# Orientation dependence of mobility in directionally solidified silicon

## Model and statement of the result

A directionally solidified silicon film is modelled here as an array of long grains separated by straight, parallel grain boundaries. The film has two mobilities, $\mu_p$ for transport along the boundaries and $\mu_t$ for transport across them. A transistor made in it yields a single mobility, which we shall find as a function of the orientation of the channel for two limiting channel shapes.

The channel occupies the rectangle $0\le x\le L$, $0\le y\le W$, with contacts at $x=0$ and $x=L$. The boundaries make an angle $a$ with the $x$ axis, counted positive towards the $y$ axis. With $c=\cos a$ and $s=\sin a$, the unit vectors along and across the boundaries are $\mathbf e_p=(c,s)$ and $\mathbf e_t=(-s,c)$. The in-plane field is $\mathbf E=-\nabla\phi$. The sheet current $\mathbf K$ is the conventional current per unit width, so the equations hold for either sign of carrier. Three premises define the problem.

1. **Steady linear regime.** The gate holds a uniform mobile sheet charge of magnitude $Q=qn_s$, where $q$ is the elementary charge and $n_s$ the sheet density. The drain bias does not alter $Q$. No charge is created or lost in the channel, so $\nabla\cdot\mathbf K=0$.

2. **Homogeneous anisotropic sheet.** The spacing of the boundaries is small compared with both $L$ and $W$, and $\mathbf E$ and $\mathbf K$ are averages over that spacing. There is no magnetic field. The components along $\mathbf e_p$ and $\mathbf e_t$ obey the local law
$$K_p=Q\mu_pE_p,\qquad K_t=Q\mu_tE_t, \tag{1}$$
with positive constants $\mu_p$ and $\mu_t$. Cross terms are absent because reflection in a line perpendicular to the boundaries leaves the film unchanged, reverses the $p$ components and preserves the $t$ components.

3. **Ideal contacts and edges.** The contacts are equipotentials without resistance of their own, $\phi(0,y)=V$ and $\phi(L,y)=0$. The edges are insulating, so $K_y=0$ at $y=0$ and $y=W$.

The mobility $\mu$ of the transistor is defined through its total current $I$:

$$I=Q\mu\,\frac WL\,V. \tag{2}$$

The result to be derived is that $\mu\to\mu_{\mathrm w}$ for a wide short channel ($W/L\to\infty$) and $\mu\to\mu_{\mathrm n}$ for a long narrow one ($L/W\to\infty$), where

$$\mu_{\mathrm w}=\mu_p\cos^2a+\mu_t\sin^2a,\qquad \frac1{\mu_{\mathrm n}}=\frac{\cos^2a}{\mu_p}+\frac{\sin^2a}{\mu_t}, \tag{3}$$

and that $\mu_{\mathrm w}\ge\mu_{\mathrm n}$. Both limits are taken at fixed $a$, $\mu_p$ and $\mu_t$. We abbreviate $\bar\mu=\sqrt{\mu_p\mu_t}$.

## First derivation: solving the field equation

### The mobility tensor

The principal components of the field are $E_p=cE_x+sE_y$ and $E_t=-sE_x+cE_y$. Inserting them in (1) and forming $\mathbf K=K_p\mathbf e_p+K_t\mathbf e_t$ gives

$$K_x=Q(\mu_{xx}E_x+\mu_{xy}E_y),\qquad K_y=Q(\mu_{xy}E_x+\mu_{yy}E_y), \tag{4}$$

with

$$\mu_{xx}=\mu_pc^2+\mu_ts^2,\qquad \mu_{yy}=\mu_ps^2+\mu_tc^2,\qquad \mu_{xy}=(\mu_p-\mu_t)sc. \tag{5}$$

Multiplying out and using $c^2+s^2=1$ shows that $\mu_{xx}\mu_{yy}-\mu_{xy}^2=\bar\mu^2$. Charge conservation becomes

$$\mu_{xx}\,\partial_x^2\phi+2\mu_{xy}\,\partial_x\partial_y\phi+\mu_{yy}\,\partial_y^2\phi=0. \tag{6}$$

Any uniform field solves (6). The contacts, however, demand $E_y=0$, while the edges demand $K_y=0$. By (4), a nonzero uniform field cannot meet both demands when $\mu_{xy}\ne0$. We therefore satisfy the condition on the two long sides of the rectangle first and then examine the correction caused by the two short sides.

### Wide short channel

The long sides are the contacts. In a strip unbounded in $y$, the potential $\phi=V(1-x/L)$ satisfies (6) and both contact conditions. Its field is $E_x=V/L$, $E_y=0$, and (4) gives

$$K_x=Q\mu_{xx}\frac VL,\qquad K_y=Q\mu_{xy}\frac VL.$$

The current crosses the channel obliquely. Its component $K_y$ runs parallel to the contacts and carries no charge into them. A width $W$ thus passes $I=WK_x$, and comparison with (2) gives

$$\mu=\mu_{xx}=\mu_p\cos^2a+\mu_t\sin^2a=\mu_{\mathrm w}. \tag{7}$$

### Long narrow channel

The long sides are now the insulating edges. In a strip unbounded in $x$, the uniform current $K_x=I/W$, $K_y=0$ satisfies both edge conditions. The second of equations (4) then requires a transverse field,

$$E_y=-\frac{\mu_{xy}}{\mu_{yy}}E_x. \tag{8}$$

This field cancels the sideways current that $E_x$ would drive by itself. Substituting it in the first of equations (4) gives

$$K_x=Q\left(\mu_{xx}-\frac{\mu_{xy}^2}{\mu_{yy}}\right)E_x=Q\,\frac{\bar\mu^2}{\mu_{yy}}E_x.$$

Over a length $L$ the potential falls by $V=E_xL$. Comparison with (2) gives $\mu=\bar\mu^2/\mu_{yy}$, that is,

$$\frac1\mu=\frac{\mu_ps^2+\mu_tc^2}{\mu_p\mu_t}=\frac{\cos^2a}{\mu_p}+\frac{\sin^2a}{\mu_t}=\frac1{\mu_{\mathrm n}}. \tag{9}$$

### Corrections from the short sides

In the wide channel the true potential differs from the uniform solution by a correction that obeys (6) and vanishes on both contacts. Introduce the coordinates

$$\xi=x,\qquad \eta=\frac{\mu_{xx}y-\mu_{xy}x}{\bar\mu}.$$

Then $\partial_x=\partial_\xi-(\mu_{xy}/\bar\mu)\partial_\eta$ and $\partial_y=(\mu_{xx}/\bar\mu)\partial_\eta$. The mixed derivative in (6) cancels, and both second derivatives acquire the coefficient $\mu_{xx}$, which leaves Laplace's equation. Its separated solutions that vanish on the contacts are

$$\sin\frac{k\pi\xi}{L}\,\exp\left(\mp\frac{k\pi\eta}{L}\right),\qquad k=1,2,\dots$$

At fixed $x$, the most slowly varying of these decays along $y$ over the length

$$\ell_{\mathrm w}=\frac{\bar\mu}{\pi\mu_{xx}}L. \tag{10}$$

In the new coordinates each edge is slanted, and it spans a range of $\eta$ that corresponds to a distance $|\mu_{xy}|L/\mu_{xx}$ along $y$. We take the correction from each edge to be, beyond that range, a sum of the solutions that decay with distance from it. Since $\bar\mu^2+\mu_{xy}^2=\mu_{xx}\mu_{yy}$, neither $|\mu_{xy}|L/\mu_{xx}$ nor $\ell_{\mathrm w}$ exceeds $L\sqrt{\mu_{yy}/\mu_{xx}}$. For $W\gg L\sqrt{\mu_{yy}/\mu_{xx}}$ the two edges then act independently, and the problem for one edge contains the single length $L$. The conductance of a sheet is unchanged when all its lengths are scaled together, so each edge changes $I/V$ by an amount independent of $L$ and $W$. The uniform part of $I/V$ is $Q\mu_{\mathrm w}W/L$. The relative correction to (7) therefore falls as $L/W$.

For the narrow channel, use $\xi'=(\mu_{yy}x-\mu_{xy}y)/\bar\mu$ and $\eta'=y$. Equation (6) again becomes Laplace's equation, and $K_y=-Q\mu_{yy}\,\partial\phi/\partial\eta'$. The separated solutions with $K_y=0$ on the edges are a constant, a term linear in $\xi'$, which is the uniform solution already found, and

$$\cos\frac{k\pi\eta'}{W}\,\exp\left(\mp\frac{k\pi\xi'}{W}\right),\qquad k=1,2,\dots$$

The longest decay length along $x$ is

$$\ell_{\mathrm n}=\frac{\bar\mu}{\pi\mu_{yy}}W. \tag{11}$$

Each contact spans a range of $\xi'$ that corresponds to a distance $|\mu_{xy}|W/\mu_{yy}$ along $x$, and neither this distance nor $\ell_{\mathrm n}$ exceeds $W\sqrt{\mu_{xx}/\mu_{yy}}$. By the same scaling argument, each contact changes $V/I$ by an amount independent of $L$ and $W$ when $L\gg W\sqrt{\mu_{xx}/\mu_{yy}}$. The uniform part of $V/I$ is $L/(Q\mu_{\mathrm n}W)$, so the relative correction to (9) falls as $W/L$.

### Order of the two mobilities

Dividing (7) by the mobility in (9) gives

$$\frac{\mu_{\mathrm w}}{\mu_{\mathrm n}}=\frac{\mu_{xx}\mu_{yy}}{\bar\mu^2}=1+\frac{\mu_{xy}^2}{\bar\mu^2}=1+\frac{(\mu_p-\mu_t)^2}{4\mu_p\mu_t}\sin^22a\ \ge\ 1. \tag{12}$$

The two mobilities coincide when the film is isotropic or when the channel lies along or across the boundaries. For $0\le a\le\pi/2$ their ratio is greatest at $a=\pi/4$.

## Second derivation: bounding the dissipated power

This route does not solve the field equation. It encloses the mobility of the finite rectangle between an upper and a lower bound and shows that the bounds meet in each limit.

### Two minimum principles

By (1), the Joule power can be written in terms of either the field or the current. Define, with integrals over the channel,

$$\mathcal F[\phi]=Q\int(\mu_pE_p^2+\mu_tE_t^2)\,dA,\qquad \mathcal G[\mathbf K]=\frac1Q\int\left(\frac{K_p^2}{\mu_p}+\frac{K_t^2}{\mu_t}\right)dA.$$

For the true solution both equal $\int\mathbf K\cdot\mathbf E\,dA$. With $\mathbf n$ the outward normal, the divergence theorem turns this integral into $-\oint\phi\,\mathbf K\cdot\mathbf n\,dl$. The edges and the grounded contact contribute nothing, and the contact at $x=0$ contributes $VI$.

Now take a continuous trial potential $\tilde\phi=\phi+u$ with the correct contact values, so that $u=0$ on both contacts. Expanding the squares and using (1),

$$\mathcal F[\tilde\phi]=VI-2\int\mathbf K\cdot\nabla u\,dA+\mathcal F[u].$$

Since $\nabla\cdot\mathbf K=0$, the integral equals $\oint u\,\mathbf K\cdot\mathbf n\,dl$. This vanishes, because $u=0$ on the contacts and $\mathbf K\cdot\mathbf n=0$ on the edges. As $\mathcal F[u]\ge0$, it follows that $\mathcal F[\tilde\phi]\ge VI$.

Next take a trial current $\tilde{\mathbf K}=\mathbf K+\mathbf J$ that is free of divergence, does not cross the edges and carries the true total current $I$. Then

$$\mathcal G[\tilde{\mathbf K}]=VI+2\int\mathbf E\cdot\mathbf J\,dA+\mathcal G[\mathbf J].$$

The integral equals $-\oint\phi\,\mathbf J\cdot\mathbf n\,dl$. It vanishes because $\mathbf J\cdot\mathbf n=0$ on the edges, while on each contact $\phi$ is constant and $\mathbf J$ has no net flux. Hence $\mathcal G[\tilde{\mathbf K}]\ge VI$.

Put $E_0=V/L$ and $K_0=I/W$, and let angle brackets denote the average over the rectangle. By (2), the power per unit area is $VI/(LW)=Q\mu E_0^2=K_0^2/(Q\mu)$. With $\tilde{\mathbf E}=-\nabla\tilde\phi$, the two principles read

$$\mu\le\frac{\langle\mu_p\tilde E_p^2+\mu_t\tilde E_t^2\rangle}{E_0^2},\qquad \frac1\mu\le\frac{\langle\tilde K_p^2/\mu_p+\tilde K_t^2/\mu_t\rangle}{K_0^2}. \tag{13}$$

### Bounds for every shape

The trial potential $\tilde\phi=E_0(L-x)$ has $\tilde E_p=cE_0$ and $\tilde E_t=-sE_0$, so the first inequality gives $\mu\le\mu_pc^2+\mu_ts^2$. The trial current $\tilde{\mathbf K}=(K_0,0)$ has $\tilde K_p=cK_0$ and $\tilde K_t=-sK_0$, so the second gives $1/\mu\le c^2/\mu_p+s^2/\mu_t$. These are the two expressions in (3), and therefore

$$\mu_{\mathrm n}\le\mu\le\mu_{\mathrm w} \tag{14}$$

for every $L$ and $W$. This proves the order of the two mobilities. It remains to show that each bound is reached in its limit.

For that purpose we expand the squares in (13) in Cartesian components. With the symbols (5) serving as abbreviations,

$$\mu_pE_p^2+\mu_tE_t^2=\mu_{xx}E_x^2+2\mu_{xy}E_xE_y+\mu_{yy}E_y^2, \tag{15}$$

$$\frac{K_p^2}{\mu_p}+\frac{K_t^2}{\mu_t}=\frac{\mu_{yy}K_x^2-2\mu_{xy}K_xK_y+\mu_{xx}K_y^2}{\bar\mu^2}. \tag{16}$$

The definitions (3) read $\mu_{\mathrm w}=\mu_{xx}$ and $1/\mu_{\mathrm n}=\mu_{yy}/\bar\mu^2$, so the gaps between the bounds are

$$\Delta=\mu_{\mathrm w}-\mu_{\mathrm n}=\frac{\mu_{xy}^2}{\mu_{yy}},\qquad \Delta'=\frac1{\mu_{\mathrm n}}-\frac1{\mu_{\mathrm w}}=\frac{\mu_{xy}^2}{\mu_{xx}\bar\mu^2}.$$

### Closing the gap for a long channel

At fixed $E_x$, the form (15) is least when $E_y=-\beta E_x$, with $\beta=\mu_{xy}/\mu_{yy}$. We build a trial potential that has this tilt in the middle of the channel and loses it at the contacts:

$$\tilde\phi=E_0\left[L-x+\beta\left(y-\tfrac12W\right)g(x)\right].$$

The function $g$ rises linearly from 0 at $x=0$ to 1 at $x=\lambda$, stays at 1, and falls linearly to 0 over the last length $\lambda$, where $\lambda\le L/2$. The contact values are correct, and the field is

$$\tilde E_x=E_0\left[1-\beta\left(y-\tfrac12W\right)g'\right],\qquad \tilde E_y=-E_0\beta g.$$

In the average of (15), terms odd in $y-W/2$ vanish, and $\langle(y-W/2)^2\rangle=W^2/12$. The first inequality in (13) becomes

$$\mu\le\mu_{xx}\left(1+\frac{\beta^2W^2}{12}\langle g'^2\rangle\right)-2\mu_{xy}\beta\langle g\rangle+\mu_{yy}\beta^2\langle g^2\rangle.$$

Here $\mu_{xy}\beta=\mu_{yy}\beta^2=\Delta$ and $\mu_{xx}=\mu_{\mathrm n}+\Delta$, so the terms without $g'$ combine into $\mu_{\mathrm n}+\Delta\langle(1-g)^2\rangle$. The two ramps give $\langle(1-g)^2\rangle=2\lambda/(3L)$ and $\langle g'^2\rangle=2/(\lambda L)$. Thus

$$\mu\le\mu_{\mathrm n}+\Delta\left(\frac{2\lambda}{3L}+\frac{\mu_{xx}}{\mu_{yy}}\frac{W^2}{6L\lambda}\right).$$

The bracket is least at $\lambda=\tfrac12W\sqrt{\mu_{xx}/\mu_{yy}}$, where its two terms are equal. Define the effective aspect ratio

$$r=\frac LW\sqrt{\frac{\mu_{yy}}{\mu_{xx}}}. \tag{17}$$

The condition $\lambda\le L/2$ becomes $r\ge1$, and each term of the bracket equals $1/(3r)$. Together with (14),

$$\mu_{\mathrm n}\le\mu\le\mu_{\mathrm n}+\frac{2}{3r}(\mu_{\mathrm w}-\mu_{\mathrm n})\qquad(r\ge1). \tag{18}$$

As $L/W\to\infty$ the bounds meet, and $\mu\to\mu_{\mathrm n}$.

### Closing the gap for a wide channel

At fixed $K_x$, the form (16) is least when $K_y=\gamma K_x$, with $\gamma=\mu_{xy}/\mu_{xx}$. We choose a trial current that has this slope in the middle and turns parallel to the edges on reaching them:

$$\tilde K_x=K_0\left[1-\gamma\left(x-\tfrac12L\right)h'(y)\right],\qquad \tilde K_y=K_0\gamma h(y).$$

The function $h$ has the same trapezoidal form as $g$, with ramps of width $\lambda\le W/2$ at $y=0$ and $y=W$. The divergence is $-K_0\gamma h'+K_0\gamma h'=0$, and the normal component $\tilde K_y$ is continuous where the ramps end. Because $h(0)=h(W)=0$, no current crosses the edges and every cross-section carries $K_0W=I$. The trial current is therefore admissible.

Terms odd in $x-L/2$ drop out of the average of (16), and the second inequality in (13) becomes

$$\frac1\mu\le\frac1{\bar\mu^2}\left[\mu_{yy}\left(1+\frac{\gamma^2L^2}{12}\langle h'^2\rangle\right)-2\mu_{xy}\gamma\langle h\rangle+\mu_{xx}\gamma^2\langle h^2\rangle\right].$$

Now $\mu_{xy}\gamma=\mu_{xx}\gamma^2=\bar\mu^2\Delta'$ and $\mu_{yy}/\bar\mu^2=1/\mu_{\mathrm w}+\Delta'$. With $\langle(1-h)^2\rangle=2\lambda/(3W)$ and $\langle h'^2\rangle=2/(\lambda W)$,

$$\frac1\mu\le\frac1{\mu_{\mathrm w}}+\Delta'\left(\frac{2\lambda}{3W}+\frac{\mu_{yy}}{\mu_{xx}}\frac{L^2}{6W\lambda}\right).$$

The bracket is least at $\lambda=\tfrac12L\sqrt{\mu_{yy}/\mu_{xx}}$, which is allowed for $r\le1$, and its value there is $2r/3$. Together with (14),

$$\frac1{\mu_{\mathrm w}}\le\frac1\mu\le\frac1{\mu_{\mathrm w}}+\frac{2r}{3}\left(\frac1{\mu_{\mathrm n}}-\frac1{\mu_{\mathrm w}}\right)\qquad(r\le1). \tag{19}$$

As $W/L\to\infty$ the bounds meet, and $\mu\to\mu_{\mathrm w}$. This completes the second derivation of (3).

## What each route assumes

**Both routes** use premises 1 to 3: uniform sheet charge, the local law (1), equipotential contacts and insulating edges. Premise 2 applies to the smaller dimension of the channel as well as the larger, so a narrow channel is still wide compared with the boundary spacing, and a short channel is still long compared with it. Neither route uses a mechanism of scattering at the boundaries, and neither needs $\mu_p>\mu_t$.

**The first route** assumes that the field far from the short sides is that of an infinite strip. In detail, it takes the disturbance from each short side to be a sum of decaying separated solutions whose amplitudes do not grow with the long dimension. In terms of the aspect ratio (17), its conditions are $r\ll1$ for the wide channel and $r\gg1$ for the narrow one. It supplies the interior field, the direction of the current and the decay lengths, but leaves the amplitudes of the corrections undetermined. The symmetry of the tensor enters in the ordering (12), where it makes the product of the two off-diagonal elements a square.

**The second route** assumes that a steady solution of finite power exists, and makes no assumption about its form. It uses the positivity of $\mu_p$ and $\mu_t$ to discard $\mathcal F[u]$ and $\mathcal G[\mathbf J]$. It uses the diagonal form of (1) to write the cross terms as integrals of $\mathbf K\cdot\nabla u$ and $\mathbf E\cdot\mathbf J$. Its trial fields need not satisfy (1) and charge conservation together, so they are not the physical fields. In return it bounds the mobility at every aspect ratio. Equations (18) and (19) prove that the corrections vanish at least as fast as $W/L$ and $L/W$, which the first route obtained from its assumption of decay.

## A long narrow pixel transistor tilted by 45°

To obtain $\mu_p$ and $\mu_t$ for a model film, represent each boundary by a stripe of width $b$ and mobility $\mu_b$, repeated with period $d$ between grains of mobility $\mu_g$. Both regions carry the same $Q$, and the stripes fill a fraction $f=b/d$ of the area. The tangential field $E_p$ is continuous at each interface, so averaging the current along the stripes adds the mobilities. The normal current $K_t$ is also continuous, so averaging the field across the stripes adds their reciprocals:

$$\mu_p=(1-f)\mu_g+f\mu_b,\qquad \frac1{\mu_t}=\frac{1-f}{\mu_g}+\frac f{\mu_b}. \tag{20}$$

Assume $d$ = 250 nm, $b$ = 5 nm, $\mu_g$ = 300 cm²/(V s) and $\mu_b$ = 2 cm²/(V s). All the values that follow belong to this model film. Equation (20) gives $\mu_p$ = 294 cm²/(V s) and $\mu_t$ = 75.4 cm²/(V s), and (3) gives the orientation dependence in the table.

| $a$ | $\mu_{\mathrm w}$ in cm²/(V s) | $\mu_{\mathrm n}$ in cm²/(V s) | $\mu_{\mathrm w}/\mu_{\mathrm n}$ |
|---|---|---|---|
| $0$ | 294 | 294 | 1 |
| $\pi/8$ | 262 | 206 | 1.27 |
| $\pi/4$ | 185 | 120 | 1.54 |
| $3\pi/8$ | 107 | 84.6 | 1.27 |
| $\pi/2$ | 75.4 | 75.4 | 1 |

At $a=\pi/4$ the two limits are the arithmetic and harmonic means,

$$\mu_{\mathrm w}=\frac{\mu_p+\mu_t}{2},\qquad \mu_{\mathrm n}=\frac{2\mu_p\mu_t}{\mu_p+\mu_t}.$$

The narrow-channel mobility at this angle therefore stays below $2\mu_t$ however large $\mu_p$ becomes. Equation (3) also gives

$$\frac1{\mu_{\mathrm n}(a)}-\frac1{\mu_{\mathrm n}(a+\pi/2)}=\left(\frac1{\mu_p}-\frac1{\mu_t}\right)\cos2a,$$

so at this tilt two long narrow transistors laid out at right angles to each other have the same mobility.

The angle $a$ runs from $0$ to $\pi/2$ in the figure, which shows the two limits (3) for the model film with $\mu_p$ = 294 cm²/(V s) and $\mu_t$ = 75.4 cm²/(V s). Both fall from $\mu_p$ to $\mu_t$, but $\mu_{\mathrm n}$ falls sooner, and the ratio $\mu_{\mathrm w}/\mu_{\mathrm n}$ reaches its greatest value, 1.54, at $a=\pi/4$. By (14), the mobility of a rectangular channel of any aspect ratio lies between the two curves.

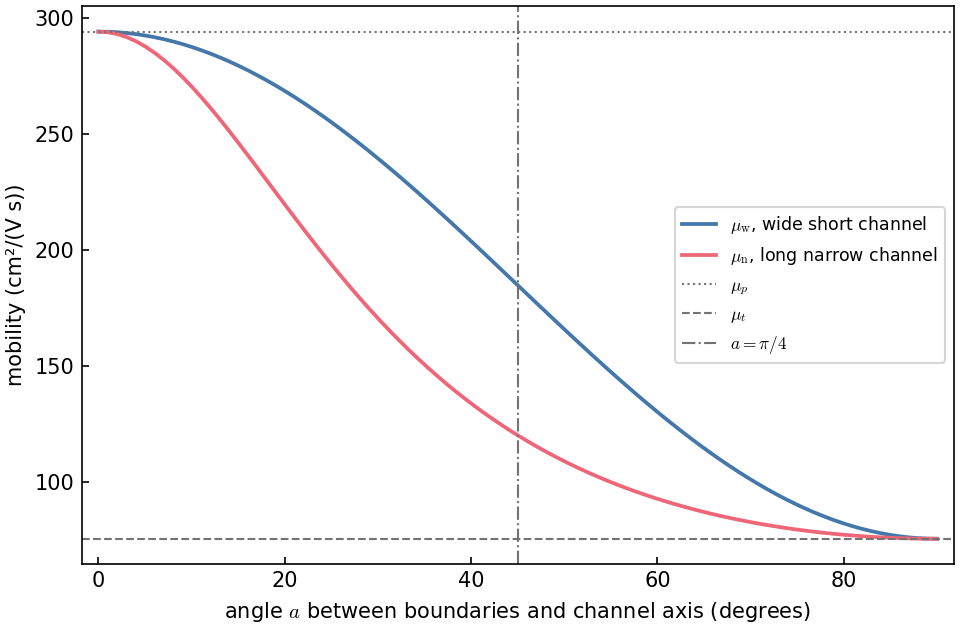

Take a channel with $L$ = 40 µm and $W$ = 4 µm, for which $W/d$ = 16. Let the bias be $V$ = 0.1 V and assume $n_s$ = 10¹² cm⁻². At this tilt $\mu_{xx}=\mu_{yy}$, so $r=L/W$ = 10.

The first route gives $\mu_{\mathrm n}$ = 120 cm²/(V s) and, by (2), a current of 192 nA. The disturbance at each contact decays over $\ell_{\mathrm n}$ = 1.03 µm. In the interior, (8) gives $E_y/E_x=-(\mu_p-\mu_t)/(\mu_p+\mu_t)$, so the field is turned by 30.6° from the channel axis while the current runs along it. With $E_x=V/L$, the edge at $y=W$ lies 5.9 mV above the opposite edge at the same $x$.

The second route bounds the mobility of the finite channel. By (18) it lies between 120 and 124 cm²/(V s), and the current lies between 192 and 199 nA. The true current thus exceeds the long-channel value by at most 3.6 per cent. The wide-channel formula applied to the same transistor would give 296 nA, an overestimate of between 49 and 54 per cent.